# Clearing interval of a loaded etch with a thickness spread

## Premises and conventions

I consider a metal film that is etched through a mask down to an underlayer. A point of the film *clears* when its remaining thickness reaches zero. I write $t_1$ for the time at which the first point clears and $t_2$ for the time at which the last point clears, and I define the clearing interval as $\Delta t=t_2-t_1$. I work from five premises.

1. **Geometry.** The mask leaves an area $A$ of film open. Removal of metal starts everywhere on this area at $t=0$ and proceeds normal to the wafer. The exposed fraction $f$ is the fraction of $A$ that still carries metal, so $f=1$ at the start and $f=0$ at the end. The mask, the sidewalls and the underlayer consume no etchant.

2. **Thickness.** The initial thickness $z$ is uniformly distributed by area between $h(1-d)$ and $h(1+d)$, with $0<d<1$. Thus $h$ is the mean thickness, $d$ is the half-range relative to the mean, and the full range is $2dh$.

3. **Gas.** There is one etchant species, with a number density $n$ that is uniform throughout a chamber of volume $V$. It is supplied at a constant rate of $G$ molecules per unit time. Pumping and the walls together remove $Vn/\tau$ molecules per unit time, with a constant time $\tau$.

4. **Surface reaction.** Exposed metal consumes $kn$ etchant molecules per unit area and time. The coefficient $k$ is the same at every point and constant in time. Removing one metal atom takes $\nu$ etchant molecules, and the film contains $N$ atoms per unit volume.

5. **Steady gas balance.** The density $n$ follows the exposed fraction without lag. I drop this premise in a later section and bound the resulting change in $\Delta t$.

## The rate as a function of the exposed fraction

The exposed metal has area $Af$, so by premise 4 it consumes $kAfn$ molecules per unit time. Adding the supply and the loss of premise 3, I obtain the balance

$$
V\frac{dn}{dt}=G-\frac{Vn}{\tau}-kAfn . \tag{1}
$$

Premise 5 sets the left side to zero. Solving for $n$ gives

$$
n=\frac{G}{V/\tau+kAf}=\frac{n_0}{1+\Phi f},
\qquad n_0=\frac{G\tau}{V},\qquad \Phi=\frac{kA\tau}{V}. \tag{2}
$$

Here $n_0$ is the density with no metal exposed. The loading parameter $\Phi$ is positive and dimensionless: it is the consumption by the fully exposed film, $kAn$, divided by the loss to the pump and walls, $Vn/\tau$.

A unit area of metal loses $kn/\nu$ atoms per unit time, so its surface recedes at the rate $R=kn/(\nu N)$. With equation (2) this becomes

$$
R(f)=\frac{R_0}{1+\Phi f},\qquad R_0=\frac{kn_0}{\nu N}. \tag{3}
$$

The constant $R_0$ is the rate in the limit of vanishing exposed area. At the other end, with the whole open area exposed, the rate is

$$
R_{\mathrm{full}}=R(1)=\frac{R_0}{1+\Phi}. \tag{4}
$$

## The exposed fraction as a function of depth

Because $n$ and $k$ are uniform, every point that still carries metal etches at the same rate at a given instant. All such points have therefore lost the same depth,

$$
x(t)=\int_0^t R\,dt' .
$$

A point of initial thickness $z$ still carries metal if $z>x$ and has cleared otherwise. Hence $f$ is the fraction of the open area whose initial thickness exceeds $x$.

By premise 2, the fraction of the area with thickness between $z$ and $z+dz$ is $dz/(2dh)$ inside the thickness range. I abbreviate the ends of that range as $x_1=h(1-d)$ and $x_2=h(1+d)$. Integrating the area distribution over all thicknesses above $x$ gives

$$
f(x)=
\begin{cases}
1, & 0\le x\le x_1,\\[4pt]
\dfrac{x_2-x}{2dh}, & x_1\le x\le x_2,\\[8pt]
0, & x\ge x_2 .
\end{cases} \tag{5}
$$

The first point clears at $x=x_1$ and the last at $x=x_2$.

## Integration over the clearing stage

Equations (3) and (5) close the problem, since together they give $dx/dt$ as a function of $x$. The rate is at least $R_{\mathrm{full}}$, which is positive, so $x$ increases strictly with time and I may use it as the independent variable. Inverting $dx/dt=R$ gives

$$
dt=\frac{1+\Phi f(x)}{R_0}\,dx . \tag{6}
$$

Up to the first clearing, $f=1$ and the rate is constant. Integrating equation (6) from $0$ to $x_1$ yields

$$
t_1=\frac{h(1-d)(1+\Phi)}{R_0}=\frac{h(1-d)}{R_{\mathrm{full}}}. \tag{7}
$$

The clearing interval is the integral of equation (6) from $x_1$ to $x_2$. On this range I change the variable from $x$ to $f$. By equation (5), $x=x_2-2dh\,f$, and $f$ runs from $1$ down to $0$. The minus sign in this relation reverses the limits, and I find

$$
\Delta t=\frac{1}{R_0}\int_{x_1}^{x_2}\bigl[1+\Phi f(x)\bigr]\,dx
=\frac{2dh}{R_0}\int_0^1(1+\Phi f)\,df
=\frac{2dh}{R_0}\left(1+\frac{\Phi}{2}\right). \tag{8}
$$

Finally I substitute $R_0=(1+\Phi)R_{\mathrm{full}}$ from equation (4). Under premises 1 to 5, the time from first to last clearing is

$$
\boxed{\;\Delta t=\frac{2dh}{R_{\mathrm{full}}}\;\frac{1+\Phi/2}{1+\Phi}\;} \tag{9}
$$

Adding equations (7) and (8), I see that the terms in $d\Phi$ cancel, which leaves the time of last clearing as

$$
t_2=\frac{h}{R_0}\bigl[(1-d)(1+\Phi)+d(2+\Phi)\bigr]=\frac{h}{R_0}\,(1+d+\Phi). \tag{10}
$$

## What the loading factor implies

The first factor in equation (9), $2dh/R_{\mathrm{full}}$, is the time needed to etch through the thickness range at the fully loaded rate. I write the second factor as

$$
g(\Phi)=\frac{1+\Phi/2}{1+\Phi}=\frac12+\frac{1}{2(1+\Phi)} .
$$

This form shows that $g$ falls monotonically from $1$ at $\Phi\to0$ toward $1/2$ at $\Phi\to\infty$. At fixed $R_{\mathrm{full}}$, stronger loading therefore shortens the interval, by less than a factor of two.

At fixed $R_0$ the dependence runs the other way. With $T_0=2dh/R_0$ for the time needed to etch through the range without loading, equation (8) reads $\Delta t=T_0(1+\Phi/2)$. Since $\Phi$ is proportional to $A$ and $R_0$ does not contain $A$, enlarging the open area in a given chamber lengthens the interval linearly. The two comparisons together give

$$
\frac{2dh}{R_0}<\Delta t<\frac{2dh}{R_{\mathrm{full}}} .
$$

To clear the whole film, an etch must continue for at least $\Delta t$ beyond the first clearing. Dividing equation (9) by equation (7) expresses this extra time as a fraction of the time already spent:

$$
\frac{\Delta t}{t_1}=\frac{2d}{1-d}\,g(\Phi). \tag{11}
$$

Both $h$ and $R_0$ have cancelled, so the relative spread and the loading parameter fix this fraction.

## The course of the clearing

Let $s=t-t_1$ be the time since the first clearing. Stopping the integral in equation (8) at an intermediate exposed fraction $f$ gives

$$
s(f)=T_0\int_f^1(1+\Phi f')\,df'
=T_0\left[(1-f)+\frac{\Phi}{2}\,(1-f^2)\right]. \tag{12}
$$

I multiply by $2\Phi/T_0$ and complete the square, which gives $(1+\Phi f)^2=(1+\Phi)^2-2\Phi s/T_0$. Since $1+\Phi f$ is positive, I take the positive root. For $0\le s\le\Delta t$ the exposed fraction and the rate are then

$$
f(s)=\frac{\sqrt{(1+\Phi)^2-2\Phi s/T_0}-1}{\Phi},
\qquad
R(s)=\frac{R_0}{\sqrt{(1+\Phi)^2-2\Phi s/T_0}} . \tag{13}
$$

At $s=\Delta t$ the radicand equals $(1+\Phi)^2-2\Phi-\Phi^2=1$, so $f=0$ and $R=R_0$. The last metal is thus removed $1+\Phi$ times as fast as the first.

Setting $f=1/2$ in equation (12) and dividing by equation (8), I find that half of the area has cleared at

$$
\frac{s(1/2)}{\Delta t}=\frac{4+3\Phi}{8+4\Phi}. \tag{14}
$$

This ratio exceeds $1/2$ by $\Phi/(8+4\Phi)$, so the first half of the area takes longer to clear than the second.

## A second derivation by counting etchant

I can obtain the interval without the shape of $f(x)$. For this section I replace premise 2 by any thickness distribution with least value $z_{\min}$, greatest value $z_{\max}$ and area mean $h$. Integrating the steady form of equation (1) from $0$ to $t_2$ gives

$$
Gt_2=\frac{V}{\tau}\int_0^{t_2}n\,dt+\int_0^{t_2}kAfn\,dt .
$$

The last term counts the molecules consumed by the film. The whole volume $Ah$ has been removed by $t_2$, so this term equals $\nu NAh$. The thickest point etches at the rate $kn/(\nu N)$ throughout and loses the depth $z_{\max}$, so $\int_0^{t_2}n\,dt=\nu Nz_{\max}/k$.

The definitions in equations (2) and (3) give $V\nu N/(\tau kG)=1/R_0$ and $\nu NA/G=\Phi/R_0$. Dividing the count by $G$ therefore yields $t_2=(z_{\max}+\Phi h)/R_0$. The first clearing occurs at $t_1=(1+\Phi)z_{\min}/R_0$, because $f=1$ until then. Subtracting, I obtain

$$
\Delta t=\frac{(z_{\max}-z_{\min})+\Phi\,(h-z_{\min})}{R_0}. \tag{15}
$$

With $z_{\min}=h(1-d)$ and $z_{\max}=h(1+d)$, this reproduces equation (8). It also shows that equation (9) holds for any distribution whose mean lies midway between its extremes. The loading term equals $\nu NA(h-z_{\min})/G$, which is the time the supply takes to deliver the etchant needed for the metal left at first clearing.

## A bound on the effect of gas lag

I now restore premise 2 and drop premise 5. With $u=n/n_0$, equation (1) and the etch rate become

$$
\tau\frac{du}{dt}=1-(1+\Phi f)\,u,\qquad \frac{dx}{dt}=R_0u . \tag{16}
$$

As the initial condition I take the fully loaded steady value, $u_1=1/(1+\Phi)$. Then $u$ stays at $u_1$ until the first clearing, and equation (7) is unchanged. Equation (5) is also unchanged, since its derivation did not use premise 5.

I integrate the first of equations (16) over the clearing stage and use $u\,dt=dx/R_0$ in the last term. That term becomes the integral already evaluated in equation (8). Writing $\Delta t_\tau$ for the interval with lag and $u_2$ for the value of $u$ at the last clearing, I get

$$
\Delta t_\tau=\Delta t+\tau\,(u_2-u_1). \tag{17}
$$

To bound $u_2$, I rewrite the equation for $u$ in two ways:

$$
\tau\frac{d(u-u_1)}{dt}+(1+\Phi f)(u-u_1)=\frac{\Phi(1-f)}{1+\Phi},
$$

$$
\tau\frac{d(1-u)}{dt}+(1+\Phi f)(1-u)=\Phi f .
$$

Both right sides are non-negative. After multiplication by the positive integrating factor $\exp\left[\int(1+\Phi f)\,dt/\tau\right]$, each equation says that the product of this factor with $u-u_1$, or with $1-u$, cannot decrease. Both products start non-negative, so $u_1\le u\le1$ throughout. Inserting this range and $1-u_1=\Phi/(1+\Phi)$ into equation (17) gives

$$
0\le\Delta t_\tau-\Delta t\le\frac{\tau\,\Phi}{1+\Phi}. \tag{18}
$$

Equation (9) is therefore a lower bound on the interval with lag, and it falls short by less than $\tau$.

## Numerical illustration: an aluminium film in Cl₂/BCl₃

I model an aluminium interconnect film in Cl₂/BCl₃ by taking Cl₂ as the single etchant and letting BCl₃ enter through the constants of the balance. The film has a mean thickness $h$ of 600 nm and a relative half-range $d$ of 0.05, so it runs from 570 nm to 630 nm. I assume an unloaded rate $R_0$ of 30 nm/s, a loading parameter $\Phi$ of 3 and a loss time $\tau$ of 0.1 s. The results below belong to this model with these assumed parameters.

Equation (4) gives a fully loaded rate of 7.50 nm/s, and equation (7) puts the first clearing at 76 s. Etching through the thickness range of 60 nm at that rate would take 8 s. The loading factor $g$ is 0.625, so equation (9) gives a clearing interval of **5 s**. The last point clears at 81 s by equation (10), and by equation (11) the etch must run 6.58 % beyond the time of first clearing.

The loading parameter $\Phi$ is varied in the figure, which shows the interval of equation (9) between its two bounds, with $h$ held at 600 nm, $d$ at 0.05 and $R_0$ at 30 nm/s. Under weak loading all three curves approach the unloaded time of 2 s, while under strong loading $\Delta t$ grows linearly with $\Phi$ and tends to half of the upper bound $2dh/R_{\mathrm{full}}$. The model film, marked at $\Phi$ = 3, lies in the crossover between these limits.

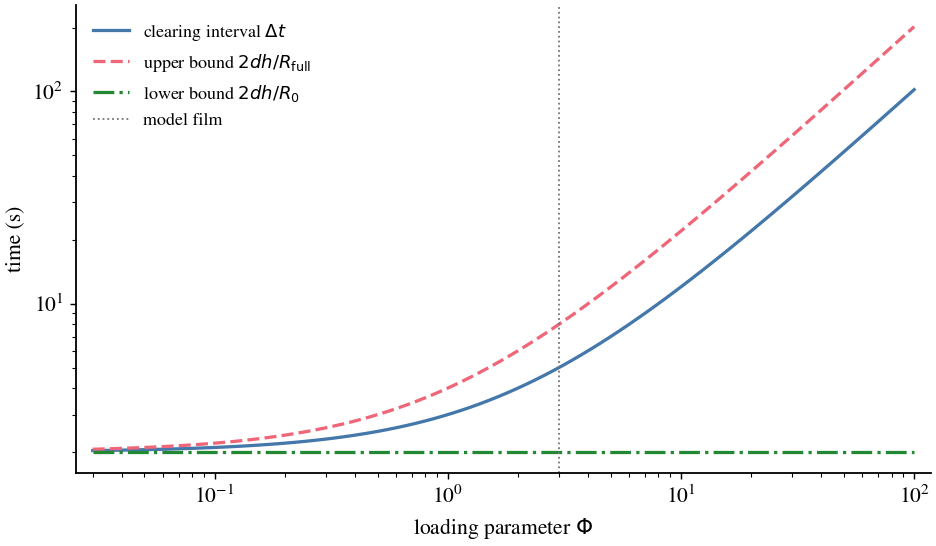

Equations (12) and (3) give the course of the clearing:

| Exposed fraction $f$ | Time since first clearing (s) | Etch rate (nm/s) |
|---|---|---|
| 1 | 0 | 7.50 |
| 3/4 | 1.81 | 9.23 |
| 1/2 | 3.25 | 12 |
| 1/4 | 4.31 | 17.1 |
| 0 | 5 | 30 |

By equation (14), the first half of the area takes 65 % of the interval. The unloaded time $T_0$ is 2 s, and by equation (13) an etch stopped that long after the first clearing would leave metal on 72.1 % of the open area.

By equation (18), gas lag adds at most 0.0750 s, or 1.5 % of the interval. With the lag included, the time from first to last clearing of the model film lies between 5.000 s and 5.075 s.